TUNNEL MAGNETORESISTANCE WITH ZERO NET POLARISATION

Problem

Two identical, magnetically ordered metals are separated by a tunnel barrier. Summed over all transverse channels, each metal has equal spin-up and spin-down weights.
(a) Find the magnetoresistance ratio when transverse momentum is conserved.
(b) Find it when a diffuse interface partly mixes the transverse channels.
(c) Evaluate both results for a model junction.

Premises and conventions

1. The order is collinear and spin–orbit coupling is absent. Spin σ = ↑, ↓ along a fixed axis is conserved throughout the junction.

2. There are N transverse channels, labelled by the transverse momentum k. At the Fermi level, spin σ in channel k has a dimensionless weight n_σ(k) ≥ 0, which describes its coupling to the barrier. In the parallel state P, both electrodes have the same n_σ(k).

3. The probability of transmission from channel k on the left to channel k′ on the right, averaged over interface disorder, is

T_σ(k′,k) = τ W(k′,k) n_σ^R(k′) n_σ^L(k).

The constant τ > 0 is independent of spin, channel and magnetic state. It satisfies τ n_max² ≤ 1, where n_max is the largest weight.

4. The mixing kernel is

W(k′,k) = (1 − η) δ_{k′k} + η/N, with 0 ≤ η ≤ 1.

A fraction 1 − η of the kernel keeps k, and a fraction η is spread uniformly over all N channels, the original one included. Momentum conservation is the case η = 0.

5. The conductance is that of linear response at zero temperature, given by the Landauer formula:

G = (e²/h) Σ_σ Σ_{k,k′} T_σ(k′,k).

6. The antiparallel state AP is obtained from P by reversing every magnetic moment in the right electrode. The ratio is defined as TMR = (G_P − G_AP)/G_AP, with G_AP > 0.

The kernel obeys Σ_{k′} W(k′,k) = (1 − η) + N(η/N) = 1. The total transmission probability out of any channel is therefore at most τ n_max² ≤ 1, as required. Since W is symmetric, the same bound holds for the sum over k.

Step 1. What reversal does to the weights

Without spin–orbit coupling, the Hamiltonian of an electrode separates into two spin blocks,

H_↑ = H₀ + V and H_↓ = H₀ − V,

where V is the exchange field operator and H₀ does not depend on the order. Reversing all moments replaces V by −V. The new up block is then the old down block, and vice versa. The weights follow the blocks at fixed k:

n_↑(k) → n_↓(k), n_↓(k) → n_↑(k).

Step 2. Conserved transverse momentum, part (a)

Set η = 0, so that k′ = k, and write G₀ = (e²/h)τ. In the parallel state each spin meets its own weight on the other side:

G_P = G₀ Σ_k [n_↑(k)² + n_↓(k)²].

In the antiparallel state each spin meets the weight of the opposite spin. The two spin channels contribute equally:

G_AP = 2G₀ Σ_k n_↑(k) n_↓(k).

Subtraction completes a square in every channel:

G_P − G_AP = G₀ Σ_k [n_↑(k) − n_↓(k)]².

Hence

TMR = Σ_k [n_↑(k) − n_↓(k)]² / [2 Σ_k n_↑(k) n_↓(k)].   (A)

Define the summed weights and the net polarisation by

S_σ = Σ_k n_σ(k), P_net = (S_↑ − S_↓)/(S_↑ + S_↓).

P_net = 0 requires the differences n_↑(k) − n_↓(k) to add up to zero. The numerator of (A) adds their squares, which cannot cancel. It is positive as soon as one channel has n_↑(k) ≠ n_↓(k). Thus P_net = 0 is compatible with TMR > 0.

A symmetry can enforce P_net = 0. Suppose an operation R permutes the channels and n_↑(Rk) = n_↓(k). Since Rk runs through every channel once, S_↑ = Σ_k n_↑(Rk) = Σ_k n_↓(k) = S_↓.

Step 3. Partial channel mixing, part (b)

For any two sets of weights a(k) and b(k), the kernel gives

Σ_{k,k′} a(k′) W(k′,k) b(k) = (1 − η) Σ_k a(k)b(k) + (η/N) [Σ_k a(k)] [Σ_k b(k)].

Applying this to equal spins for P and to opposite spins for AP yields

G_P = G₀ {(1 − η) Σ_k [n_↑² + n_↓²] + (η/N)(S_↑² + S_↓²)},

G_AP = 2G₀ {(1 − η) Σ_k n_↑n_↓ + (η/N) S_↑S_↓}.

Both parts of the difference are squares:

G_P − G_AP = G₀ {(1 − η) Σ_k [n_↑ − n_↓]² + (η/N)(S_↑ − S_↓)²}.   (B)

The first term measures the spin contrast channel by channel, and the second measures the net contrast. At η = 1 only the second remains, and

TMR = (S_↑ − S_↓)²/(2S_↑S_↓) = 2P_net²/(1 − P_net²),

which is Jullière's formula for identical electrodes.

Now impose zero net polarisation, S_↑ = S_↓ = S > 0. The second term of (B) vanishes, whereas the mixing term in G_AP remains:

TMR(η) = (1 − η)A / {2[(1 − η)B + ηC]},   (C)

A = Σ_k [n_↑ − n_↓]², B = Σ_k n_↑n_↓, C = S²/N.

Differentiation with the quotient rule gives

dTMR/dη = −AC / {2[(1 − η)B + ηC]²}.

Since C > 0, the ratio falls strictly with η whenever A > 0. It reaches zero at η = 1. For every η < 1 it stays positive if A > 0.

Step 4. Channels with equal total weight

Let n_↑(k) + n_↓(k) = 2 in every channel, the common scale of the weights being absorbed in τ. With the channel polarisation p(k), this means

n_↑(k) = 1 + p(k), n_↓(k) = 1 − p(k), |p(k)| ≤ 1.

Zero net polarisation is Σ_k p(k) = 0. Let q = (1/N) Σ_k p(k)² be the mean square channel polarisation. Then

A = 4Nq, B = N(1 − q), S = N, C = N.

The bracket in (C) becomes N[(1 − η)(1 − q) + η] = N[1 − (1 − η)q], so that

TMR(η) = 2(1 − η)q / [1 − (1 − η)q].   (D)

This has Jullière's form with P_net² replaced by (1 − η)q. The conductances are

G_P = 2NG₀[1 + (1 − η)q], G_AP = 2NG₀[1 − (1 − η)q].

Step 5. Numerical illustration, part (c)

Consider a model junction with a square grid of 8 × 8 transverse momenta, so N = 64. In units of the inverse lattice constant, k_x and k_y take the values 2πj/L, with L = 8 and j = 0, …, L − 1. The assumed channel polarisation is

p(k) = a (cos k_x − cos k_y)/2, with assumed amplitude a = 0.8.

The diffuse interface has an assumed mixing fraction η = 0.3, and the assumed transmission constant is τ = 0.001. The largest possible weight is 1 + a, and τ(1 + a)² = 0.00324, which meets the condition in premise 3.

Net polarisation: exchanging k_x and k_y changes the sign of p(k). This exchange permutes the grid, so Σ_k p(k) = 0 and P_net = 0.

Mean square: on the grid, the sums of exp(ik_x) and exp(2ik_x) over j are geometric sums that vanish. Therefore cos k_x has mean 0, and cos² k_x = (1 + cos 2k_x)/2 has mean 1/2. The same holds for k_y, and the mean of cos k_x cos k_y is the product of two zero means. Hence

q = (a²/4)(1/2 + 1/2) = a²/4 = 0.160.

Without mixing, (D) gives

TMR(0) = 2q/(1 − q) = 38.1 %.

With the diffuse interface, (1 − η)q = 0.112, and

G_P = 0.1423 e²/h,
G_AP = 0.1137 e²/h,
TMR(η) = 25.2 %.

The model junction thus keeps 66.2 % of its unmixed ratio, although the net polarisation of each electrode is zero.

The magnetoresistance ratio falls steadily as mixing increases and reaches zero only at η = 1, for every amplitude shown. The curves give TMR(η) from (D) with q = a²/4, at fixed amplitudes a = 1, 0.8 and 0.5. The vertical line marks the mixing fraction of the model junction, η = 0.3, for which the curve with a = 0.8 applies.

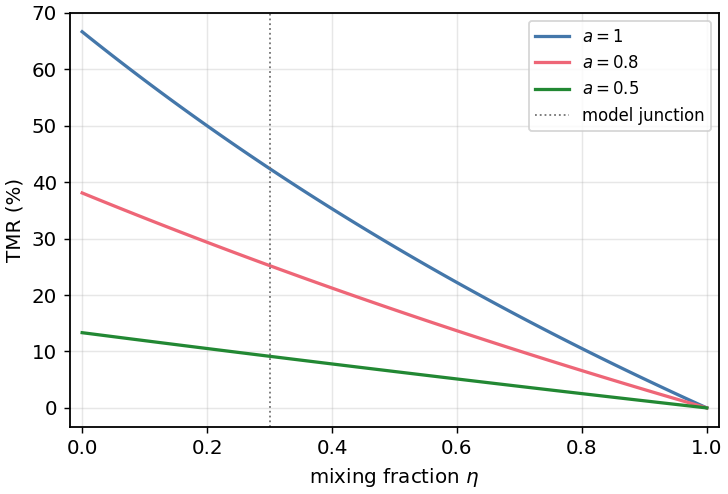

Answers

(a) TMR = Σ_k (n_↑ − n_↓)² / (2 Σ_k n_↑n_↓), which is 38.1 % for the model junction.

(b) With S_↑ = S_↓ = S,
TMR = (1 − η) Σ_k (n_↑ − n_↓)² / {2[(1 − η) Σ_k n_↑n_↓ + ηS²/N]},
which is 25.2 % for the model junction with its diffuse interface.